\textbf{Problem.} A molecular dynamics run of a model solder-bump melt at $T=$ 550 K uses a cubic periodic box of side $L=$ 4 nm and zero total momentum. It gives the self-diffusivity $D(L)=$ 2.5 nm$^2$/ns. The shear viscosity is assumed to be $\eta=$ 0.002 Pa s in every box. Find (a) the infinite-box diffusivity $D_\infty$ and (b) the smallest box side for which the size correction is at most $D_\infty/100$.

\textbf{Premises.} The melt responds as an incompressible Stokes fluid. The tagged atom is small compared with $L$: it acts on distant fluid as a point force, and it is carried by the image flow evaluated at its centre. With $\mu$ the drift velocity per unit force, the Einstein relation at equilibrium is $D=k_BT\mu$.

\textbf{Step 1: the flow.} Pull the atom with a force $\mathbf F$.

\emph{Predict: what keeps the total momentum at zero?}

A uniform force density $-\mathbf F/L^3$ does, and it removes the $\mathbf k=0$ term. Incompressibility removes the force component along $\mathbf k$. The velocity is therefore $\mathbf u=\mathsf T_L\mathbf F$ with
\begin{equation}
\mathsf T_L(\mathbf r)=\frac{1}{\eta L^3}\sum_{\mathbf k\ne0}\frac{e^{i\mathbf k\cdot\mathbf r}}{k^2}\left(\mathsf I-\frac{\mathbf k\mathbf k^{T}}{k^2}\right),\qquad \mathbf k=\frac{2\pi\mathbf n}{L},
\end{equation}
where $\mathbf n$ has integer components. In unbounded fluid,
\begin{equation}
\mathsf T_\infty(\mathbf r)=\frac{1}{8\pi\eta r}\left(\mathsf I+\frac{\mathbf r\mathbf r^{T}}{r^2}\right).
\end{equation}

\textbf{Step 2: the image flow at the atom.}

\emph{Predict: which part of $\mathsf T_L-\mathsf T_\infty$ survives at $r\to0$?}

Cubic symmetry leaves a multiple of $\mathsf I$, equal to one third of the trace. The two brackets above have traces 2 and 4, so
\begin{equation}
\mu(L)-\mu_\infty=\frac{2}{3\eta}\lim_{r\to0}\left[\frac{1}{L^3}\sum_{\mathbf k\ne0}\frac{e^{i\mathbf k\cdot\mathbf r}}{k^2}-\frac{1}{4\pi r}\right].
\end{equation}

\textbf{Step 3: the constant.} Write
\begin{equation}
\frac1{k^2}=\int_0^\infty e^{-k^2s}\,ds,\qquad \frac1{4\pi r}=\int_0^\infty\frac{e^{-r^2/4s}}{(4\pi s)^{3/2}}\,ds .
\end{equation}
With $s=L^2t/4\pi$ and $\theta(t)=\sum_{m=-\infty}^{\infty}e^{-\pi m^2t}$, the limit equals $-\xi/(4\pi L)$, where
\begin{equation}
\xi=\int_0^\infty\left[1+t^{-3/2}-\theta(t)^3\right]dt .
\end{equation}

\emph{Predict: how can the range $0<t<1$ be folded onto $t>1$?}

Poisson summation gives $\theta(1/t)=\sqrt t\,\theta(t)$. Substituting $t\to1/t$ on that range yields
\begin{equation}
\xi=3-\int_1^\infty\left(1+t^{-1/2}\right)\left[\theta(t)^3-1\right]dt .
\end{equation}
Numerically, $\xi=$ 2.8373. Multiplying the mobility difference by $k_BT$ gives
\begin{equation}
D(L)=D_\infty-\frac{\xi k_BT}{6\pi\eta L}.
\end{equation}

\textbf{Step 4: numbers.}

\emph{Predict: must the simulated value be raised or lowered?}

It must be raised, because the correction is subtracted in $D(L)$. Here $k_BT/\eta=$ 3.80 nm$^3$/ns. Dividing by the length $6\pi L=$ 75.4 nm and multiplying by $\xi$ gives
\begin{equation}
\Delta D=\frac{\xi k_BT}{6\pi\eta L}=0.143\ \mathrm{nm^2/ns}.
\end{equation}

(a) The model melt has
\begin{equation}
D_\infty=D(L)+\Delta D=2.64\ \mathrm{nm^2/ns}.
\end{equation}

(b) The correction scales as $1/L$. Setting it equal to $D_\infty/100$ gives
\begin{equation}
L_{\min}=\frac{100\,\xi k_BT}{6\pi\eta D_\infty}=21.6\ \mathrm{nm}.
\end{equation}

The finite-box diffusivity $D(L)$ is compared with its infinite-box limit $D_\infty$ as the box side varies, at $T=$ 550 K and $\eta=$ 0.002 Pa s. The curve passes through the simulated value, rises steeply in small boxes and then flattens, so that it comes within $D_\infty/100$ of the limit only at $L_{\min}=$ 21.6 nm.

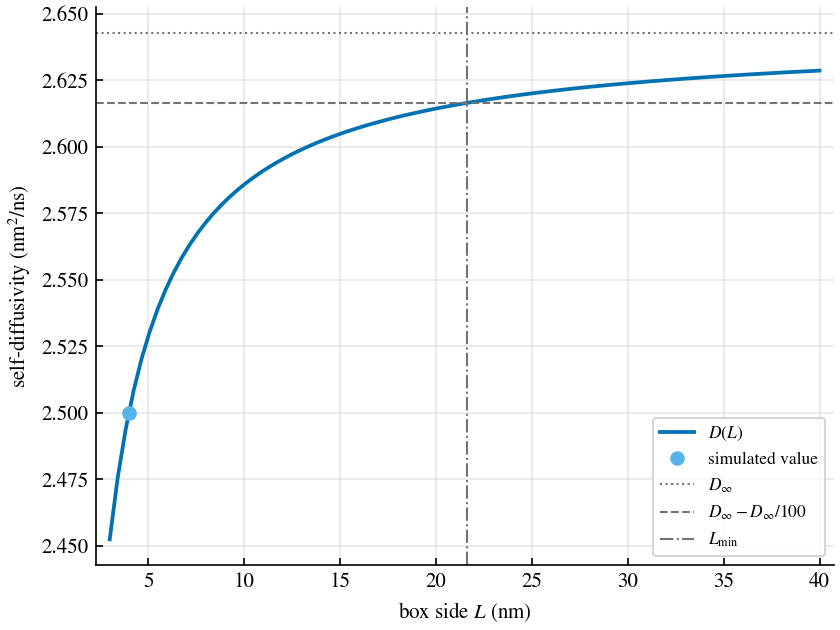

